## Cracking versus delamination under vapour pressure

A coating that has lost adhesion over a circular patch, with vapour trapped beneath it, can fail in two ways. The coating may crack, or the delamination may spread. The two critical pressures both fall as the inverse square of the patch radius, so the patch radius cancels from their comparison and a critical coating thickness decides which failure comes first.

### Premises and conventions

A coating of uniform thickness $h$ lies on a flat, rigid substrate and is detached over a circle of radius $a$. The pressure in the gap exceeds the pressure outside by $p$, which is uniform and is raised slowly from zero. The following premises are used.

1. The coating is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $0\le\nu\le\tfrac12$. It carries no in-plane stress before the pressure acts.
2. It is a thin plate ($h\ll a$) with small deflection ($w\ll h$) and small slope. Normals to the mid-plane stay straight and normal, and stretching of the mid-plane is neglected.
3. The plate is clamped at the delamination front: $w=0$ and $w'=0$ at $r=a$. A prime denotes $d/dr$.
4. The coating cracks when the largest tensile principal stress given by plate theory reaches the strength $\sigma_f$.
5. The front advances when the energy release rate $G$, the energy released per unit of newly detached area, reaches the interface toughness $G_c$. The toughness is a constant, and the front stays circular.

The deflection $w(r)$ is positive away from the substrate. The coordinate $z$ runs in the same direction from the mid-plane, so $z=-h/2$ is the face towards the gap. Tensile stress is positive.

### Bending energy

By premise 2 the radial and circumferential strains are

$$\varepsilon_r=-z\,w'',\qquad \varepsilon_\theta=-z\,\frac{w'}{r}.$$

With plane stress in each layer, Hooke's law gives

$$\sigma_r=-\frac{Ez}{1-\nu^2}\left(w''+\nu\frac{w'}{r}\right),\qquad
\sigma_\theta=-\frac{Ez}{1-\nu^2}\left(\frac{w'}{r}+\nu w''\right).$$

The moments per unit length, $M=\int_{-h/2}^{h/2}\sigma z\,dz$, are therefore

$$M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad M_\theta=-D\left(\frac{w'}{r}+\nu w''\right),\qquad D=\frac{Eh^3}{12(1-\nu^2)}.$$

The elastic energy per unit area is half the sum of moment times curvature:

$$\frac D2\left[w''^2+\frac{w'^2}{r^2}+2\nu\frac{w''w'}{r}\right]
=\frac D2\left[\left(w''+\frac{w'}{r}\right)^2-2(1-\nu)\frac{w''w'}{r}\right].$$

The last term integrates over the disc to a multiple of $\int_0^a 2w''w'\,dr=[w'^2]_0^a$. This vanishes, because the slope is zero at the clamped edge and, by symmetry, at the centre. Writing $Lw=w''+w'/r=(rw')'/r$, the total bending energy is

$$U=\pi D\int_0^a (Lw)^2\,r\,dr. \tag{1}$$

### Deflection of the clamped plate

At a given pressure, equilibrium makes $U-p\int_0^a 2\pi r\,w\,dr$ stationary. For every variation $\delta w$ that respects the clamped edge,

$$D\int_0^a (Lw)(L\delta w)\,r\,dr=p\int_0^a \delta w\,r\,dr. \tag{2}$$

Since $r\,L\delta w=(r\,\delta w')'$, two integrations by parts turn the left side into

$$D\int_0^a \big(r(Lw)'\big)'\,\delta w\,dr+D\big[r(Lw)'\,\delta w\big]_{r=0}.$$

The boundary terms at $r=a$ vanish because $\delta w=\delta w'=0$ there. As $\delta w$ is otherwise arbitrary,

$$\big(r(Lw)'\big)'=\frac{pr}{D},\qquad r(Lw)'\to0\ \text{ as }\ r\to0.$$

One integration gives $r(Lw)'=pr^2/(2D)$, and a second gives $Lw=pr^2/(4D)+C$. Multiplying by $r$ and integrating once more,

$$r\,w'=\frac{pr^4}{16D}+\frac{Cr^2}{2},$$

where the integration constant is zero because the slope is finite at the centre. The condition $w'(a)=0$ fixes $C=-pa^2/(8D)$, so that

$$w'=-\frac{p}{16D}\,r\,(a^2-r^2).$$

Integrating with $w(a)=0$ yields

$$w(r)=\frac{p\,(a^2-r^2)^2}{64D},\qquad w_0\equiv w(0)=\frac{pa^4}{64D}. \tag{3}$$

### Pressure for cracking

Inserting (3) into the moments gives

$$M_r=\frac{p}{16}\left[(1+\nu)a^2-(3+\nu)r^2\right],\qquad
M_\theta=\frac{p}{16}\left[(1+\nu)a^2-(1+3\nu)r^2\right].$$

Both are linear in $r^2$, so each reaches its largest magnitude at the centre or at the edge. The candidates are

- at the centre, $M_r=M_\theta=(1+\nu)pa^2/16$;
- at the edge, $|M_r|=pa^2/8$ and $|M_\theta|=\nu pa^2/8$.

Because $\nu<1$, the radial moment at the edge is the largest. There $M_r=-pa^2/8$. The stress is $\sigma_r=12M_rz/h^3$, so the negative moment puts the face $z=-h/2$ in tension. The largest tensile stress thus acts at the delamination front, on the face towards the gap:

$$\sigma_{\max}=\frac{6|M_r(a)|}{h^2}=\frac{3pa^2}{4h^2}. \tag{4}$$

Setting $\sigma_{\max}=\sigma_f$ gives the cracking pressure

$$\boxed{p_{\rm crack}=\frac{4\sigma_f h^2}{3a^2}} \tag{5}$$

### Pressure for delamination

The volume of the blister follows from (3) with the substitution $s=a^2-r^2$:

$$V=\int_0^a 2\pi r\,w\,dr=\frac{\pi p}{64D}\int_0^{a^2}s^2\,ds=\frac{\pi p\,a^6}{192D}. \tag{6}$$

Choosing $\delta w=w$ in (2) and multiplying by $2\pi$ shows that $2U=pV$. Eliminating $p$ with (6) expresses the energy through volume and radius:

$$U(V,a)=\frac{96\,D\,V^2}{\pi a^6}. \tag{7}$$

Let $F(V)$ be the potential of the vapour and the surroundings, with $-dF/dV=p$. The total potential is $\Pi=U(V,a)+F(V)$. In equilibrium $\partial U/\partial V=p$, so the derivative of $\Pi$ with respect to $V$ vanishes. When the radius changes, the accompanying change of volume therefore contributes nothing to first order, and

$$\frac{d\Pi}{da}=\left(\frac{\partial U}{\partial a}\right)_V.$$

This applies both to vapour held at constant pressure and to a fixed amount of vapour that expands. An advance $da$ detaches the area $2\pi a\,da$. Hence

$$G=-\frac{1}{2\pi a}\left(\frac{\partial U}{\partial a}\right)_V=\frac{288\,D\,V^2}{\pi^2a^8}=\frac{p^2a^4}{128D}, \tag{8}$$

where the last step uses (6). Setting $G=G_c$ gives the delamination pressure

$$\boxed{p_{\rm del}=\frac{\sqrt{128\,D\,G_c}}{a^2}} \tag{9}$$

### Which comes first

As the pressure rises from zero at fixed $a$, the lower threshold is met first. Cracking precedes delamination when $p_{\rm crack}<p_{\rm del}$. Both sides are positive, so they may be squared, and the common factor $a^{-4}$ cancels:

$$\frac{16}{9}\,\sigma_f^2h^4<128\,G_c\,\frac{Eh^3}{12(1-\nu^2)}.$$

Division by $16\sigma_f^2h^3/9$ leaves

$$\boxed{h<h^*,\qquad h^*=\frac{6EG_c}{(1-\nu^2)\sigma_f^2}} \tag{10}$$

For $h>h^*$ delamination comes first, and at $h=h^*$ the two thresholds coincide.

The cancellation of $a$ has a direct mechanical reason. Comparing (8) with $|M_r(a)|=pa^2/8$ gives

$$G=\frac{M_r(a)^2}{2D}.$$

The edge moment thus sets both the stress in the coating and the energy release rate. At the onset of cracking $|M_r(a)|=\sigma_fh^2/6$, whatever combination of pressure and radius produced it. The energy release rate at that moment is

$$G_{\rm crack}=\frac{\sigma_f^2h^4}{72D}=\frac{(1-\nu^2)\sigma_f^2h}{6E}=G_c\,\frac{h}{h^*}.$$

A thin coating cracks before this value reaches the toughness. In a thick coating the toughness is reached before the strength.

The ratio of the thresholds follows from (5), (9) and (10):

$$\frac{p_{\rm crack}}{p_{\rm del}}=\sqrt{\frac{h}{h^*}}. \tag{11}$$

### What follows the first advance of the front

Let $h>h^*$, and let the front start to move at radius $a_i$. The plate is taken to remain in static equilibrium during growth. Two ways of loading lead to different outcomes.

**Pressure lowered to keep $G=G_c$.** The product $pa^2$ then stays constant by (8), and so does the edge stress by (4). Its value is $\sigma_f\,p_{\rm del}/p_{\rm crack}=\sigma_f\sqrt{h^*/h}$, which is below the strength. The blister widens without cracking.

**Pressure held at its value at onset.** Now $G$ grows as $a^4$, so the front keeps advancing, while the edge stress grows as $a^2$. The stress reaches $\sigma_f$ when $a^2/a_i^2=p_{\rm crack}(a_i)/p_{\rm del}(a_i)$. With (11) the coating cracks at the radius

$$a_{\rm crack}=a_i\left(\frac{h}{h^*}\right)^{1/4}. \tag{12}$$

Delamination is then the first event, and cracking follows it.

### A measure of the neglected stretching

The small-deflection premise can be tested with the solution itself. If the mid-plane has radial displacement $u$, its strains are $u'+w'^2/2$ and $u/r$. For a given $w$, the equilibrium $u$ minimises the stretching energy, so the choice $u=0$ gives an upper bound:

$$U_s\le\frac{Eh}{2(1-\nu^2)}\int_0^a\left(\frac{w'^2}{2}\right)^2 2\pi r\,dr.$$

For $w=w_0(1-r^2/a^2)^2$ the slope is $w'=-4w_0\,(r/a^2)(1-r^2/a^2)$. With $\rho=r/a$ the integral contains $\int_0^1\rho^5(1-\rho^2)^4\,d\rho=1/210$, and the bound becomes

$$U_s\le\frac{32\pi}{105}\,\frac{Eh\,w_0^4}{(1-\nu^2)a^2}.$$

The bending energy $U=pV/2$, expressed through $w_0$ with (3) and (6), is

$$U=\frac{32\pi Dw_0^2}{3a^2}=\frac{8\pi}{9}\,\frac{Eh^3w_0^2}{(1-\nu^2)a^2}.$$

Division gives

$$\frac{U_s}{U}\le\frac{12}{35}\left(\frac{w_0}{h}\right)^2. \tag{13}$$

### Illustration: solder mask blisters on a copper plane

Consider a model solder mask on a copper plane, the copper serving as the rigid substrate. The mask is assigned the assumed values $E=$ 2 GPa, $\nu=$ 0.3, $\sigma_f=$ 30 MPa and $G_c=$ 3 J/m². They stand for the mask and its interface at the temperature at which the vapour acts. The results below are those of this model.

Equation (10) gives the critical thickness

$$h^*=\frac{6EG_c}{(1-\nu^2)\sigma_f^2}=44.0\ \text{µm}.$$

Two blisters with the same ratio $a/h$ are compared, one under a mask thinner than $h^*$ and one under a thicker mask. Equations (5) and (9) give their thresholds.

| Quantity | Thin mask | Thick mask |
|---|---|---|
| Thickness $h$ (µm) | 25 | 60 |
| Blister radius $a$ (µm) | 250 | 600 |
| $p_{\rm crack}$ (MPa) | 0.400 | 0.400 |
| $p_{\rm del}$ (MPa) | 0.530 | 0.342 |
| First event | cracking | delamination |
| $w_0/h$ at first event | 0.341 | 0.292 |

The cracking pressures agree because (5) depends on $h/a$ alone for a given strength. The delamination pressures differ, and they place the two masks on opposite sides of the criterion.

The delamination pressure falls with increasing mask thickness and crosses the constant cracking pressure at $h^*$ when both thresholds are plotted at the fixed ratio $a/h=$ 10, with the assumed values of $E$, $\nu$, $\sigma_f$ and $G_c$. The lower curve gives the first event, which is cracking to the left of $h^*$ and delamination to the right.

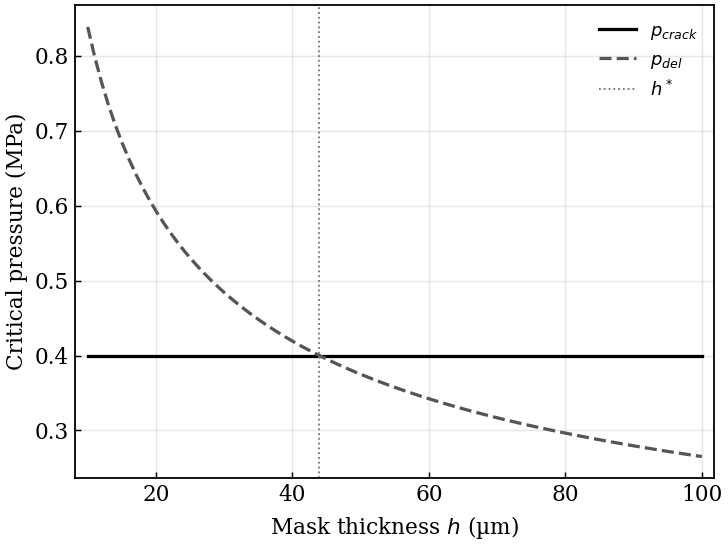

If the pressure on the thick mask is held at its delamination threshold, the blister spreads from 600 µm to the radius given by (12), 649 µm, and the mask then cracks at the front. The central deflection has by then reached 0.399 of the thickness. By (13) the stretching energy for this deflected shape is at most 5.4 % of the bending energy. For the thin mask at its cracking pressure the corresponding bound is 4.0 %.

In this model, a vapour pressure that rises slowly therefore cracks the 25 µm mask at the rim of its blister, whereas it first peels the 60 µm mask from the copper.